# How many chambers does a flat prior on the chamber standard deviation need?

I have film thicknesses from eight furnace runs of silicon nitride, two runs in each of four chambers. The readings are made up as a worked example:

| Chamber | First run (nm) | Second run (nm) |
|---|---|---|
| A | 100.2 | 101.4 |
| B | 102.6 | 101.8 |
| C | 99.1 | 100.3 |
| D | 101.0 | 101.6 |

I treat the run-to-run standard deviation within a chamber as known, with an assumed value $\sigma_E$ = 0.8 nm. I want the posterior of the chamber-to-chamber standard deviation $\sigma_A$, with a flat prior on the overall mean. For $\sigma_A$ itself I am choosing between a flat prior and one proportional to $1/\sigma_A$. Does either give a posterior that can be normalised? Would the answer change if the eight runs had been made in two chambers, four runs in each?

---

## Answer

For $a$ chambers and known $\sigma_E^2>0$:

- **A flat prior on $\sigma_A$ gives a proper posterior if and only if $a\ge 3$.** Four chambers suffice and two do not.
- **A prior proportional to $1/\sigma_A$ gives an improper posterior for every $a$.**

Neither statement depends on the readings. The two derivations below integrate the same joint density in different orders.

### Model and conventions

Chamber $j$ has $n_j\ge1$ runs, with readings

$$y_{ij}=\theta_j+e_{ij},\qquad \theta_j\sim N(\mu,s^2),\qquad e_{ij}\sim N(0,\sigma_E^2),$$

where all draws are independent given $\mu$ and $s$, and $s$ stands for $\sigma_A$. The second argument of $N$ is a variance. The prior on $\mu$ is the constant 1 on the real line, and the prior on $s>0$ is $\pi(s)=s^{-k}$. Thus $k=0$ is the flat prior and $k=1$ the reciprocal one.

Let $\bar y_j$ be the chamber mean and $v_j=\sigma_E^2/n_j$. Since

$$\sum_i (y_{ij}-\theta_j)^2=\sum_i (y_{ij}-\bar y_j)^2+n_j(\bar y_j-\theta_j)^2,$$

the density of the readings is a positive constant times $\prod_j N(\bar y_j\,|\,\theta_j,v_j)$. The constant contains no unknown and is dropped. The posterior is proper when the integral $Z$ of prior times likelihood over all unknowns is finite.

## Derivation 1: integrate out the means, then study one function of $s$

**Step 1: the chamber effects.** A sum of independent normal variables is normal, so integrating over $\theta_j$ gives $\bar y_j\sim N(\mu,s^2+v_j)$.

**Step 2: the overall mean.** Define

$$w_j=\frac1{s^2+v_j},\quad W=\sum_j w_j,\quad m=\frac1W\sum_j w_j\bar y_j,\quad q=\sum_j w_j(\bar y_j-m)^2 .$$

Completing the square gives $\sum_j w_j(\bar y_j-\mu)^2=q+W(\mu-m)^2$. The integral over $\mu$ contributes $\sqrt{2\pi/W}$, so the marginal likelihood is

$$L(s)=(2\pi)^{-(a-1)/2}\Big(\prod_j w_j\Big)^{1/2}W^{-1/2}e^{-q/2}.$$

**Step 3: the two ends.** Because every $v_j>0$, $L$ is continuous on $[0,\infty)$, and $L(0)$ is finite and positive.

As $s\to\infty$, $s^2w_j\to1$, $s^2W\to a$ and $q\to0$. The product of the weights supplies $s^{-a}$, and $W^{-1/2}$ returns one factor $s/\sqrt a$. Therefore

$$s^{a-1}L(s)\;\to\;K_a=\frac{(2\pi)^{-(a-1)/2}}{\sqrt a}.$$

The likelihood falls as $s^{-(a-1)}$. Integrating over the unknown mean has cost one power of $s$.

**Step 4: the flat prior.** The integral of $L$ over a finite interval $[0,s_0]$ is finite. For large enough $s_0$, $L$ lies between $\tfrac12K_as^{-(a-1)}$ and $2K_as^{-(a-1)}$ beyond $s_0$. The tail integral is finite exactly when $a-1>1$, which means $a\ge3$.

**Step 5: the reciprocal prior.** By continuity there is a $\delta>0$ with $L(s)\ge\tfrac12L(0)$ for $s<\delta$. Hence

$$\int_\varepsilon^\delta \frac{L(s)}{s}\,ds\;\ge\;\frac{L(0)}2\ln\frac{\delta}{\varepsilon}\;\to\;\infty\qquad(\varepsilon\to0).$$

This lower end diverges whatever happens at the upper end, so no number of chambers repairs it. $\blacksquare$

## Derivation 2: integrate out $s$ first, then look at the space of chamber means

This route never forms $L(s)$. The integrand is non-negative, so Tonelli's theorem allows any order of integration, with infinite values included. Here the order is $\mu$, then $s$, then the $\theta_j$.

**Step 1: the overall mean, with the $\theta_j$ held fixed.** Let $\bar\theta$ be the plain average of the $\theta_j$ and $Q=\sum_j(\theta_j-\bar\theta)^2$. Since $\sum_j(\theta_j-\mu)^2=Q+a(\mu-\bar\theta)^2$,

$$\int_{-\infty}^{\infty}\prod_jN(\theta_j\,|\,\mu,s^2)\,d\mu=K_a\,s^{-(a-1)}e^{-Q/(2s^2)}.$$

**Step 2: the chamber standard deviation.** Put $b=a-1+k$. For $Q>0$ and $b>1$, the substitution $t=Q/(2s^2)$ gives

$$\int_0^\infty s^{-b}e^{-Q/(2s^2)}\,ds=\frac12\left(\frac Q2\right)^{-(b-1)/2}\Gamma\!\left(\frac{b-1}2\right).$$

For $b\le1$ the integrand falls no faster than $1/s$, and the integral is infinite for every choice of the $\theta_j$. With the flat prior, $b=a-1$, so $a=1$ and $a=2$ are already excluded.

**Step 3: the chamber means.** Take $a\ge2$ and $b>1$. What remains is, up to a finite positive factor, the average of $Q^{-(b-1)/2}$ over independent $\theta_j\sim N(\bar y_j,v_j)$. The only possible trouble is at $Q=0$, where all chamber means coincide.

Rotate the vector $(\theta_1,\dots,\theta_a)$ so that one axis points along $(1,\dots,1)$. The other $a-1$ coordinates form a vector $z$ with $|z|^2=Q$. Write $r=|z|$. The density $g(z)$ is a normal density with a non-singular covariance matrix, so it is continuous and positive at $z=0$. The volume element in $a-1$ dimensions is proportional to $r^{a-2}dr$, so near the origin the radial integrand behaves as

$$r^{-(b-1)}\,r^{a-2}=r^{\,a-1-b}=r^{-k}.$$

For $r>1$ the factor $r^{-(b-1)}$ is below 1, and $g$ integrates to a finite value. The average is therefore finite exactly when $k<1$.

**Step 4: read off the cases.**

- For $k=0$ the radial integrand tends to a constant, so the flat prior gives a proper posterior for every $a\ge3$.
- For $k=1$ the integrand behaves as $1/r$, and its integral diverges logarithmically for every $a\ge2$.
- For $a=1$, $Q=0$ identically, and Step 2 becomes $\int_0^\infty s^{-k}ds$, which diverges for both priors. $\blacksquare$

**A joint criterion.** The same steps show that the prior $s^{-k}$ gives a proper posterior if and only if

$$2-a<k<1 .$$

A prior flat in the variance $\sigma_A^2$ has density proportional to $s$ in terms of $s$. It therefore has $k=-1$ and needs $a\ge4$.

## What each route assumes

**Both routes** use normal chamber effects, a flat prior on $\mu$, at least one run per chamber, and a known $\sigma_E>0$. The numbers of runs may differ between chambers.

**Derivation 1** uses normal run errors to obtain $L(s)$ in closed form. It then needs two facts: $L$ is continuous with $L(0)>0$, and $s^{a-1}L(s)$ has a positive limit. In return, it reduces any other prior $\pi(s)$ to a one-dimensional test. In particular, $L$ is bounded, so every proper prior on $\sigma_A$ gives a proper posterior, even with two chambers.

**Derivation 2** uses normal chamber effects to obtain the power of $Q$, and Tonelli's theorem to change the order. Normal run errors enter only through $g$. The argument works unchanged for any error law whose likelihood in the $\theta_j$ has a finite integral and gives a $g$ that is continuous and positive at $z=0$.

**The condition $\sigma_E>0$ matters in both.** If $\sigma_E=0$, the $\theta_j$ are observed exactly, and Step 1 of Derivation 2 gives $L(s)=K_as^{-(a-1)}e^{-Q/(2s^2)}$. For chamber means that are not all equal, this vanishes as $s\to0$ faster than any power of $s$. The reciprocal prior would then give a proper posterior for $a\ge2$. With $\sigma_E>0$ the posterior is improper because of run noise, which leaves $\sigma_A=0$ compatible with any readings.

## Your eight runs

With equal $n_j$, all $v_j$ equal $v$. Let $S=\sum_j(\bar y_j-\bar y)^2$, where $\bar y$ is the average of the chamber means. Then

$$L(s)=K_a\,(s^2+v)^{-(a-1)/2}\exp\!\left[-\frac{S}{2(s^2+v)}\right].$$

### Four chambers, flat prior

Here $S$ = 3.26 nm² and $v$ = 0.320 nm². Put $p=s/\sqrt{s^2+v}$, so that $dp=v(s^2+v)^{-3/2}ds$ and $1/(s^2+v)=(1-p^2)/v$. Derivation 1 then gives

$$Z=\frac{K_4}{v}\,J,\qquad J=\int_0^1e^{-X(1-p^2)}dp,\qquad X=\frac S{2v}.$$

Derivation 2 gives $Z=K_4\langle1/Q\rangle$, where the average is over a three-dimensional normal vector $z$ whose centre lies at distance $\rho=\sqrt S$ from the origin and whose variance is $v$ along each axis. Averaging over directions leaves

$$\left\langle\frac1Q\right\rangle=\int_0^\infty\frac{2}{r\rho\sqrt{2\pi v}}\;e^{-(r^2+\rho^2)/(2v)}\sinh\!\left(\frac{r\rho}{v}\right)dr .$$

The first formula gives $Z$ = 0.011231 nm$^{-2}$ and the second gives 0.011231 nm$^{-2}$.

The posterior median follows from the value $p_h$ that halves the integral:

$$\int_0^{p_h}e^{Xp^2}dp=\frac12\int_0^1e^{Xp^2}dp,\qquad s_h=\frac{\sqrt v\,p_h}{\sqrt{1-p_h^2}} .$$

For your readings $s_h$ = 1.30 nm.

The tail $s^{-(a-1)}$ also decides which moments exist: the posterior mean of $\sigma_A^m$, for positive $m$, is finite only for $m<a-2$. With three chambers the flat prior thus gives a proper posterior with an infinite mean. With four, the mean is finite and the variance infinite. Substituting $u=(s^2+v)^{-1/2}$ in the integral of $sL(s)$ gives

$$\langle\sigma_A\rangle=\frac vJ\sqrt{\frac{\pi}{2S}}\;\operatorname{erf}\sqrt X ,$$

which is 1.96 nm here.

### Two chambers, flat prior

Suppose the first four readings in the table, row by row, had come from one chamber and the last four from another. Now $v=\sigma_E^2/4$ and $L(s)$ falls as $K_2/s$. Cutting the prior off at an upper cap makes the integral finite, but each tenfold increase of a large cap adds nearly $K_2\ln10$ to it. The posterior probability that $\sigma_A$ exceeds 10 nm shows the effect:

| Upper cap on $\sigma_A$ (nm) | Two chambers | Four chambers |
|---|---|---|
| 100 | 0.441 | 0.0138 |
| 1000 | 0.612 | 0.0140 |
| 10000 | 0.703 | 0.0140 |

In the two-chamber column the probability tends to 1 as the cap is raised, for these or any other readings.  In the four-chamber column it tends to a limit below 1.

The criterion $2-a<k<1$ offers a way out for two chambers: any $k$ strictly between 0 and 1. With $k=\tfrac12$ no cap is needed, and the probability of exceeding 10 nm is 0.194. That number belongs to this choice of $k$ as much as to the readings.

### Four chambers, reciprocal prior

Here the trouble sits at the other end. Cut the prior off below a floor $\varepsilon$. Each tenfold reduction of a small floor adds nearly $L(0)\ln10$ to the integral, and the probability that $\sigma_A$ lies below 0.1 nm becomes:

| Floor $\varepsilon$ (nm) | Probability below 0.1 nm |
|---|---|
| 0.01 | 0.184 |
| 0.0001 | 0.400 |
| 0.000001 | 0.526 |

As $\varepsilon\to0$ this probability tends to 1, so the posterior collapses onto $\sigma_A=0$ whatever the chambers did.

Both curves level off at a positive value towards small $s$, which is why the reciprocal prior fails for either grouping. They show $L(s)/L(0)$ for your eight readings, with $\sigma_E$ = 0.8 nm held fixed. At large $s$ the two-chamber curve falls only as $1/s$, too slowly for a flat prior, while the four-chamber curve falls as $1/s^3$.

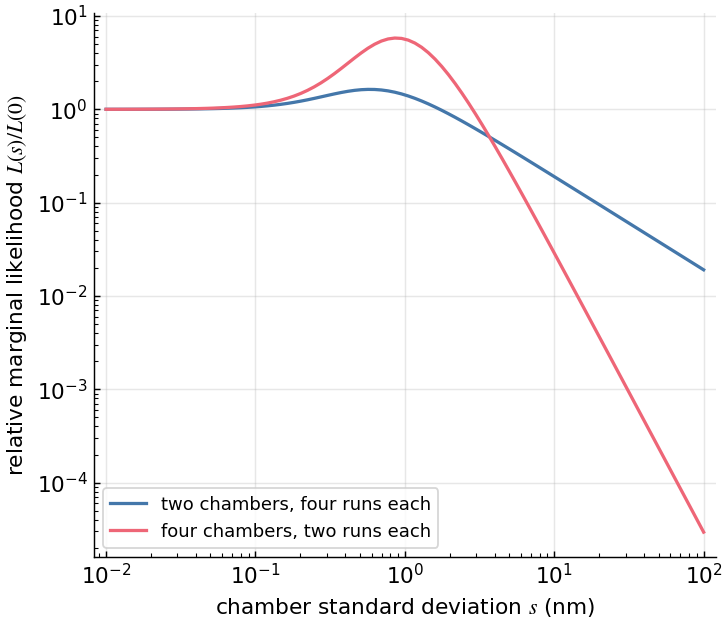

**For your data:** with four chambers, use the flat prior on $\sigma_A$ and report the median or another quantile, because the posterior variance does not exist. With two chambers, state a proper prior and its scale. Do not use $1/\sigma_A$ in either case.